\section*{The statement}

\paragraph{Conventions.}
Units are $\hbar=c=1$. The metric is $g^{\mu\nu}=\mathrm{diag}(1,-1,\dots,-1)$, so that $l^2=(l^0)^2-r^2$ with $r=|\mathbf l|$. The symbol $+i0$ stands for $+i\varepsilon$, with $\varepsilon\to0^+$ after the momentum integration. Complex powers are taken on the principal branch, $n$ is a positive integer, and $\Delta>0$ unless stated otherwise.

\paragraph{What $d^dl$ means when $d$ is not an integer.}
The component $l^0$ remains an ordinary real variable. For real $d>1$ the spatial integral is
\begin{equation}\label{eq:measure}
\int d^{d-1}l\,f(r)=\Omega_{d-1}\int_0^\infty dr\,r^{d-2}f(r),\qquad
\Omega_a=\frac{2\pi^{a/2}}{\Gamma(a/2)} .
\end{equation}
A single factor $l^i$ integrates to zero, and $l^il^j$ is replaced by $r^2\delta^{ij}/(d-1)$, where $\delta^{ij}$ has trace $d-1$. Hence $g_{\mu\nu}g^{\mu\nu}=d$. For integer $d$ these rules express polar coordinates and the average over directions. For other $d$ they are the definition.

\paragraph{The formulas to be proved.}
If the straight segment from $B$ to $A$ in the complex plane avoids zero, then
\begin{equation}\label{eq:feyn}
\frac1{AB}=\int_0^1\frac{dx}{[xA+(1-x)B]^2}.
\end{equation}
For $1<d<2n$ the master integral is
\begin{equation}\label{eq:master}
I_n\equiv\int\frac{d^dl}{(2\pi)^d}\frac1{(l^2-\Delta+i0)^n}
=\frac{i(-1)^n}{(4\pi)^{d/2}}\frac{\Gamma(n-d/2)}{\Gamma(n)}\,\Delta^{d/2-n}.
\end{equation}
For $1<d<2n-2$ a numerator $l^\mu l^\nu$ may be replaced by $l^2g^{\mu\nu}/d$, and
\begin{equation}\label{eq:tensor}
I_n^{\mu\nu}\equiv\int\frac{d^dl}{(2\pi)^d}\frac{l^\mu l^\nu}{(l^2-\Delta+i0)^n}
=\frac{i(-1)^{n-1}}{(4\pi)^{d/2}}\frac{g^{\mu\nu}}2\frac{\Gamma(n-1-d/2)}{\Gamma(n)}\,\Delta^{d/2+1-n}.
\end{equation}

\paragraph{Why $i\varepsilon$ does not finish the definition.}
Take $d=n=2$ and $l^\pm=l^0\pm l^1$, so that $l^2=l^+l^-$. The modulus of the integrand of $I_2$, integrated over $l^-$, gives $\pi/(\varepsilon|l^+|)$, whose integral over $l^+$ diverges. In this case the Minkowski integral is therefore not absolutely convergent, so a definition that covers all $1<d<2n$ has to include a prescription. Route 1 integrates over $l^0$ first. Route 2 inserts a Gaussian damping factor and removes it afterwards.

\section*{Route 1: Wick rotation and polar coordinates}

\paragraph{The Feynman parameter is an elementary integral.}
Put $C(x)=xA+(1-x)B$, so that $dC/dx=A-B$. If $A\ne B$ and $C$ has no zero on $[0,1]$,
\begin{equation}
\int_0^1\frac{dx}{C^2}=\frac1{A-B}\left(\frac1B-\frac1A\right)=\frac1{AB}.
\end{equation}
For $A=B$ the integrand is the constant $1/A^2$. This proves \eqref{eq:feyn}. For real $A$ and $B$ of opposite sign a double pole lies on the path and the integral diverges. Two Feynman denominators escape this because both have imaginary part $\varepsilon$, which gives $\mathrm{Im}\,C=\varepsilon$ for every $x$.

\paragraph{Which way the contour turns.}
At fixed $r$ the integrand of $I_n$ has poles at $l^0=\pm\omega$, with $\omega=(r^2+\Delta-i\varepsilon)^{1/2}$. The radicand lies in the lower half-plane, so $\omega$ lies in the fourth quadrant and $-\omega$ in the second. The first and third quadrants are free of poles. Quarter circles of radius $L$ in these quadrants contribute $O(L^{1-2n})$, which vanishes as $L\to\infty$. By Cauchy's theorem the real axis may be turned counterclockwise onto the imaginary axis, running from $-i\infty$ to $+i\infty$.

\paragraph{Where $i$ and $(-1)^n$ come from.}
Write $l^0=i\tau$ with $\tau$ real, and $\rho^2=\tau^2+r^2$. Then $dl^0=i\,d\tau$ supplies the factor $i$, and $l^2-\Delta=-(\rho^2+\Delta)$ supplies $(-1)^n$. Since $|\rho^2+\Delta-i\varepsilon|\ge\rho^2+\Delta>0$, dominated convergence allows $\varepsilon\to0$ under the integral for $d<2n$:
\begin{equation}\label{eq:euclid}
I_n=\frac{i(-1)^n\,\Omega_{d-1}}{(2\pi)^d}\int_{-\infty}^\infty d\tau\int_0^\infty\frac{r^{d-2}\,dr}{(\rho^2+\Delta)^n}.
\end{equation}
The integrand is now positive, so the variables may be changed freely.

\paragraph{The solid angle follows from the measure.}
Set $\tau=\rho\cos\theta$ and $r=\rho\sin\theta$ with $0\le\theta\le\pi$. Then $r^{d-2}dr\,d\tau=\rho^{d-1}\sin^{d-2}\theta\,d\rho\,d\theta$. The substitution $u=\cos^2\theta$ gives Euler's beta integral, and for $m=0,1$
\begin{equation}\label{eq:angle}
\int_0^\pi d\theta\,\cos^{2m}\theta\,\sin^{d-2}\theta
=\frac{\Gamma(m+\frac12)\,\Gamma(\frac{d-1}2)}{\Gamma(m+\frac d2)}.
\end{equation}
With $m=0$ and $\Gamma(\frac12)=\sqrt\pi$, this integral times $\Omega_{d-1}$ equals $\Omega_d$ for every real $d>1$.

\paragraph{The radial integral is a second beta integral.}
Substitute $u=\Delta/(\rho^2+\Delta)$, so that $\rho^2=\Delta(1-u)/u$ and $d(\rho^2)=-\Delta\,du/u^2$. For $0<a<2n$,
\begin{equation}\label{eq:radial}
\begin{aligned}
K_n(a)\equiv\int_0^\infty\frac{\rho^{a-1}d\rho}{(\rho^2+\Delta)^n}
&=\frac{\Delta^{a/2-n}}2\int_0^1du\,u^{n-a/2-1}(1-u)^{a/2-1}\\
&=\frac{\Delta^{a/2-n}}2\,\frac{\Gamma(a/2)\,\Gamma(n-a/2)}{\Gamma(n)}.
\end{aligned}
\end{equation}
Equation \eqref{eq:euclid} reads $I_n=i(-1)^n\Omega_dK_n(d)/(2\pi)^d$. The factor $\Gamma(d/2)/2$ in $K_n(d)$ cancels the $2/\Gamma(d/2)$ in $\Omega_d$, and $\pi^{d/2}/(2\pi)^d=(4\pi)^{-d/2}$. This proves \eqref{eq:master}.

\paragraph{Why the tensor rule has $1/d$.}
With $(l^0)^2$ in the numerator the arcs contribute $O(L^{3-2n})$, which vanishes for $n\ge2$. The ratio of the cases $m=1$ and $m=0$ of \eqref{eq:angle} gives the averages $\langle\cos^2\theta\rangle=1/d$ and $\langle\sin^2\theta\rangle=(d-1)/d$. Hence
\begin{equation}
(l^0)^2=-\tau^2\to-\frac{\rho^2}d,\qquad
l^il^j\to\frac{r^2\delta^{ij}}{d-1}\to\frac{\rho^2}d\,\delta^{ij},\qquad
l^0l^i\to0 .
\end{equation}
As $l^2=-\rho^2$ and $g^{ij}=-\delta^{ij}$, the three statements combine into $l^\mu l^\nu\to l^2g^{\mu\nu}/d$. The numerator $l^2$ calls for $-K_n(d+2)$ in place of $K_n(d)$, which requires $d<2n-2$. With $\Gamma(d/2+1)=(d/2)\Gamma(d/2)$,
\begin{equation}\label{eq:lsq}
\int\frac{d^dl}{(2\pi)^d}\frac{l^2}{(l^2-\Delta+i0)^n}
=\frac{i(-1)^{n-1}}{(4\pi)^{d/2}}\,\frac d2\,\frac{\Gamma(n-1-d/2)}{\Gamma(n)}\,\Delta^{d/2+1-n}.
\end{equation}
Multiplication by $g^{\mu\nu}/d$ proves \eqref{eq:tensor}.

\section*{Route 2: proper time with real momenta}

\paragraph{One integral carries the whole route.}
For $a>0$ and $\mathrm{Re}\,z>0$,
\begin{equation}\label{eq:euler}
\int_0^\infty ds\,s^{a-1}e^{-zs}=\Gamma(a)\,z^{-a}.
\end{equation}
For positive $z$ this is the definition of $\Gamma$ after rescaling $s$. Both sides are analytic in the right half-plane, so they agree throughout it. Choosing $z=-iA$ with $\mathrm{Im}\,A>0$ gives Schwinger's representation
\begin{equation}\label{eq:proper}
\frac1{A^n}=\frac{(-i)^n}{\Gamma(n)}\int_0^\infty ds\,s^{n-1}e^{isA}.
\end{equation}
Here the role of $i\varepsilon$ is to make the integral converge at large proper time $s$.

\paragraph{The Feynman parameter is a share of the proper time.}
Let $A$ and $B$ have positive imaginary parts, and use \eqref{eq:proper} with $n=1$ for each. The double integral converges absolutely. Put $s_1=xs$ and $s_2=(1-x)s$, with Jacobian $s$:
\begin{equation}
\frac1{AB}=-\int_0^\infty\! ds_1\int_0^\infty\! ds_2\,e^{i(s_1A+s_2B)}
=-\int_0^1\!dx\int_0^\infty\! ds\,s\,e^{is[xA+(1-x)B]}.
\end{equation}
The case $n=2$ of \eqref{eq:proper} turns the last expression into \eqref{eq:feyn}. Thus $x$ is the fraction of the total proper time assigned to the denominator $A$.

\paragraph{What permits the momentum integral to be done first.}
Apply \eqref{eq:proper} to $l^2-\Delta+i\varepsilon$ and insert the factor $\exp\{-\eta[(l^0)^2+r^2]\}$ with $\eta>0$. The integrand is then absolutely integrable in $s$ and $l$ together, and Fubini's theorem applies. Equations \eqref{eq:measure} and \eqref{eq:euler}, the latter with $r^2$ as variable, give $\int d^{d-1}l\,e^{-zr^2}=(\pi/z)^{(d-1)/2}$. The $l^0$ integral is the same Gaussian in one dimension. Therefore
\begin{equation}\label{eq:gauss}
\begin{aligned}
G_\eta(s)&\equiv\int\frac{d^dl}{(2\pi)^d}\,e^{-(\eta-is)(l^0)^2-(\eta+is)r^2}\\
&=(4\pi)^{-d/2}(\eta-is)^{-1/2}(\eta+is)^{-(d-1)/2}.
\end{aligned}
\end{equation}

\paragraph{Where the $i$ comes from without a rotation.}
As $\eta\to0^+$, the time direction contributes the phase $e^{i\pi/4}$ and the spatial directions contribute $e^{-i\pi(d-1)/4}$. Their product is $i\,e^{-i\pi d/4}$, so
\begin{equation}\label{eq:gzero}
G_0(s)=i\,e^{-i\pi d/4}(4\pi s)^{-d/2}.
\end{equation}
Because $|\eta\pm is|\ge s$, the $s$ integrand is bounded by a constant times $s^{n-1-d/2}e^{-\varepsilon s}$. This bound is integrable for $d<2n$, and the limit $\eta\to0$ may then be taken under the integral.

\paragraph{The $d$-dependent phase cancels.}
At finite $\varepsilon$ there remains
\begin{equation}\label{eq:sint}
I_n=\frac{(-i)^n}{\Gamma(n)}\,\frac{i\,e^{-i\pi d/4}}{(4\pi)^{d/2}}
\int_0^\infty ds\,s^{n-d/2-1}e^{-s(\varepsilon+i\Delta)}.
\end{equation}
By \eqref{eq:euler} the integral equals $\Gamma(n-d/2)(\varepsilon+i\Delta)^{d/2-n}$. Now $\varepsilon+i\Delta=e^{i\pi/2}(\Delta-i\varepsilon)$, and the argument of $\Delta-i\varepsilon$ lies between $-\pi$ and $0$. The arguments therefore add without leaving the principal branch:
\begin{equation}\label{eq:phase}
(\varepsilon+i\Delta)^{d/2-n}=e^{i\pi d/4}(-i)^n(\Delta-i\varepsilon)^{d/2-n}.
\end{equation}
The factors $e^{\pm i\pi d/4}$ cancel, and $(-i)^{2n}=(-1)^n$. Letting $\varepsilon\to0$ proves \eqref{eq:master}.

\paragraph{The metric appears as a Gaussian second moment.}
Differentiate \eqref{eq:gauss} with respect to the coefficients $\eta-is$ and $\eta+is$ separately. An inserted $(l^0)^2$ multiplies $G_\eta$ by $1/[2(\eta-is)]$, and an inserted $l^il^j$ multiplies it by $\delta^{ij}/[2(\eta+is)]$. Mixed components vanish. In the limit $\eta\to0$ this is the rule
\begin{equation}\label{eq:moment}
l^\mu l^\nu\to\frac{i\,g^{\mu\nu}}{2s}.
\end{equation}
The extra $1/s$ narrows the range of the integrable bound to $d<2n-2$ and lowers the power of $s$ in \eqref{eq:sint} by one. Comparison with \eqref{eq:sint} for $n-1$ gives
\begin{equation}
I_n^{\mu\nu}=\frac{g^{\mu\nu}}{2(n-1)}\,I_{n-1},
\end{equation}
which is \eqref{eq:tensor}. Contraction with $g_{\mu\nu}$ shows that the numerator $l^2$ yields $d\,I_{n-1}/[2(n-1)]$. The replacement $l^\mu l^\nu\to l^2g^{\mu\nu}/d$ follows, with no average over $\theta$.

\section*{Both routes in the Schwinger model}

\paragraph{The loop and its premises.}
The Schwinger model is electrodynamics in $d=2$ with one massless Dirac fermion, whose charge $e$ has the dimension of a mass. The vertex is $-ie\gamma^\mu$, the propagator is $i\gamma^\alpha k_\alpha/(k^2+i0)$, and a closed fermion loop carries a factor $-1$. For $d\ne2$ we keep $\{\gamma^\mu,\gamma^\nu\}=2g^{\mu\nu}$ and $\mathrm{tr}\,1=2$, and replace $e^2$ by $e^2M^{2-d}$ with an arbitrary mass $M$. The photon momentum is spacelike, $Q^2=-q^2>0$. With $p=k+q$, the trace of four gamma matrices gives the vacuum polarisation
\begin{equation}
i\Pi^{\mu\nu}=-2e^2M^{2-d}\int\frac{d^dk}{(2\pi)^d}\,
\frac{k^\mu p^\nu+k^\nu p^\mu-g^{\mu\nu}\,k\cdot p}{(k^2+i0)(p^2+i0)}.
\end{equation}
We define its regularised value by combining the denominators, shifting the momentum, and integrating over momentum before $x$.

\paragraph{Why spacelike $q^2$ fits the master integral.}
Take $A=p^2+i0$ and $B=k^2+i0$ in \eqref{eq:feyn}, and set $l=k+xq$. The combined denominator is $l^2-\Delta+i0$ with $\Delta=x(1-x)Q^2$, which is positive for $0<x<1$. Terms linear in $l$ integrate to zero, leaving
\begin{equation}\label{eq:loop}
i\Pi^{\mu\nu}=-2e^2M^{2-d}\int_0^1dx\,
\Big[J^{\mu\nu}+x(1-x)\big(q^2g^{\mu\nu}-2q^\mu q^\nu\big)I_2\Big],
\end{equation}
where
\begin{equation}
J^{\mu\nu}=\int\frac{d^dl}{(2\pi)^d}\,\frac{2l^\mu l^\nu-g^{\mu\nu}l^2}{(l^2-\Delta+i0)^2}.
\end{equation}
The tensor formula with $n=2$ holds for $1<d<2$. We work in this interval and approach $d=2$ from below.

\paragraph{Route 1: a zero meets a pole.}
The tensor rule turns the numerator of $J^{\mu\nu}$ into $(2/d-1)\,l^2g^{\mu\nu}$, which vanishes at $d=2$. The integral \eqref{eq:lsq} contains $\Gamma(1-d/2)$, which has a pole there. Since $(2/d-1)(d/2)\,\Gamma(1-d/2)=\Gamma(2-d/2)$, the product is finite:
\begin{equation}\label{eq:J}
J^{\mu\nu}=-\frac{i\,\Gamma(2-d/2)}{(4\pi)^{d/2}}\,\Delta^{d/2-1}g^{\mu\nu}
=-\Delta\,I_2\,g^{\mu\nu}\;\longrightarrow\;-\frac{i\,g^{\mu\nu}}{4\pi}\qquad(d\to2).
\end{equation}

\paragraph{Route 2: an integration by parts.}
By \eqref{eq:moment} the same numerator becomes $i(2-d)g^{\mu\nu}/(2s)$. Using \eqref{eq:gzero} and $(1-d/2)s^{-d/2}=\partial_s s^{1-d/2}$, we find
\begin{equation}
J^{\mu\nu}=g^{\mu\nu}\,\frac{e^{-i\pi d/4}}{(4\pi)^{d/2}}
\int_0^\infty ds\,\big(\partial_s s^{1-d/2}\big)\,e^{-s(\varepsilon+i\Delta)}.
\end{equation}
For $d<2$ both boundary terms vanish. Integration by parts and comparison with \eqref{eq:sint} give $J^{\mu\nu}=-(\Delta-i\varepsilon)I_2\,g^{\mu\nu}$, which reproduces \eqref{eq:J} as $\varepsilon\to0$.

\paragraph{Transversality holds before the $x$ integral.}
Since $-\Delta=x(1-x)q^2$, the bracket in \eqref{eq:loop} equals $2x(1-x)(q^2g^{\mu\nu}-q^\mu q^\nu)I_2$. Hence $\Pi^{\mu\nu}=(q^2g^{\mu\nu}-q^\mu q^\nu)\,\Pi(q^2)$. The factor $x(1-x)$ also secures convergence at the end points: $I_2$ alone is proportional to $[x(1-x)]^{d/2-2}$, which is not integrable for $d\le2$, whereas $\int_0^1[x(1-x)]^{d/2-1}dx=\Gamma(d/2)^2/\Gamma(d)$. The result is
\begin{equation}\label{eq:Pi}
\begin{aligned}
\Pi(q^2)&=-\frac{e^2}{\pi Q^2}\left(\frac{Q^2}{M^2}\right)^{d/2-1}F(d),\\
F(d)&=(4\pi)^{1-d/2}\,\frac{\Gamma(2-d/2)\,\Gamma(d/2)^2}{\Gamma(d)}.
\end{aligned}
\end{equation}
As $F(2)=1$, the limit $d\to2$ is finite and independent of $M$:
\begin{equation}\label{eq:schwinger}
\Pi^{\mu\nu}=\frac{e^2}\pi\left(g^{\mu\nu}-\frac{q^\mu q^\nu}{q^2}\right).
\end{equation}
The Dyson equation with this one-loop insertion changes the coefficient $-i/q^2$ of the transverse photon propagator into $-i/[q^2(1-\Pi)]=-i/(q^2-e^2/\pi)$. Continued to timelike $q^2$, it has a pole at the mass $e/\sqrt\pi=0.564\,e$.

\paragraph{What is lost by setting $d=2$ too early.}
Put $d=2$ with a cutoff $\rho<\Lambda$ on the shifted Euclidean momentum. The angular average then gives $J^{\mu\nu}=0$, and \eqref{eq:loop} yields $(e^2/\pi)(\frac12g^{\mu\nu}-q^\mu q^\nu/q^2)$ as $\Lambda\to\infty$. Its contraction with $q_\mu$ is $-e^2q^\nu/(2\pi)$, in violation of current conservation. The term \eqref{eq:J} supplies the missing half of the coefficient of $g^{\mu\nu}$.

\paragraph{Which momenta supply that half.}
The fraction of the radial integral in $J^{\mu\nu}$ that lies beyond $\Lambda$ is
\begin{equation}
w(d)=1-\frac1{K_2(d+2)}\int_0^\Lambda\frac{\rho^{d+1}\,d\rho}{(\rho^2+\Delta)^2}.
\end{equation}
As $d\to2$ the integral up to $\Lambda$ stays bounded while $K_2(d+2)$ diverges, so $w\to1$ for any fixed $\Lambda$. The limits $d\to2$ and $\Lambda\to\infty$ therefore do not commute. For $\Lambda=10\,\sqrt\Delta$, the fraction and the factor $F$ of \eqref{eq:Pi} take these values:
\begin{center}
\begin{tabular}{ccc}
$d$ & $w(d)$ & $F(d)$\\ \hline
1.5 & 0.378 & 2.892 \\
1.9 & 0.832 & 1.222 \\
1.99 & 0.982 & 1.020
\end{tabular}
\end{center}

The failure of the limits $d\to2$ and $\Lambda\to\infty$ to commute is seen in the plot of $w(d)$ for $\Lambda/\sqrt\Delta=10$, $1000$ and $1 \times 10^{6}$, where the points mark the tabulated values. At fixed $d<2$ a larger cutoff lowers $w$ towards zero, yet every curve rises to $1$ as $d\to2$. Raising $\Lambda$ only confines the rise to a narrower interval below $d=2$, so in the limit all of $J^{\mu\nu}$ comes from momenta beyond any fixed cutoff.

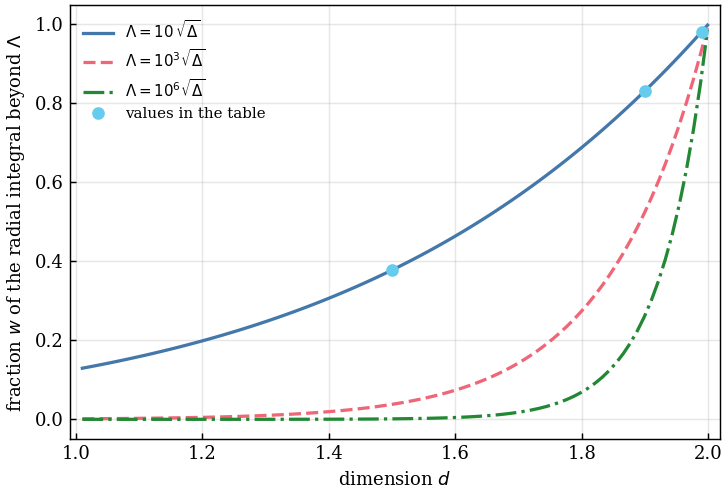

\section*{What each route assumes}

\paragraph{Route 1.}
The parameter formula needs a segment from $B$ to $A$ that avoids zero. The momentum integral is defined with $l^0$ integrated first. The rotation needs pole-free first and third quadrants, which the sign of $i\varepsilon$ provides, and vanishing arcs. The removal of $\varepsilon$ under the Euclidean integral uses $\Delta>0$, which in the massless loop means spacelike $q$. The bounds $d<2n$ and $d<2n-2$ arise at large $\rho$. The tensor rule rests on the dependence of the rotated denominator on $\rho$ alone.

\paragraph{Route 2.}
The parameter formula needs positive imaginary parts of both $A$ and $B$, a stronger condition than that of Route 1. The momentum integral is defined by Gaussian damping, with $\eta\to0$ taken before $\varepsilon\to0$. The denominator must be quadratic in $l$ for the integral to be Gaussian. The upper bounds $d<2n$ and $d<2n-2$ arise at small $s$. No pole is located and no momentum contour is moved. The sign of $\Delta$ does not enter \eqref{eq:phase}, so this route also gives \eqref{eq:master} and \eqref{eq:tensor} for $\Delta<0$, with $\Delta$ read as $\Delta-i0$ in the powers.

\paragraph{Both routes.}
Both start from the measure \eqref{eq:measure} and its rules for spatial indices, and their two prescriptions give the same values for $\Delta>0$ in the stated intervals of $d$. Outside these intervals the integrals are defined by analytic continuation of the right-hand sides, with poles at $d=2n,2n+2,\dots$ in \eqref{eq:master} and at $d=2n-2,2n,\dots$ in \eqref{eq:tensor}. The loop adds the premises that the momentum may be shifted and integrated before $x$, that $\mathrm{tr}\,1=2$, and that $g_{\mu\nu}g^{\mu\nu}=d$ is kept until the integrals are done. Under these premises \eqref{eq:schwinger} is the limit of integrals that converge for $1<d<2$.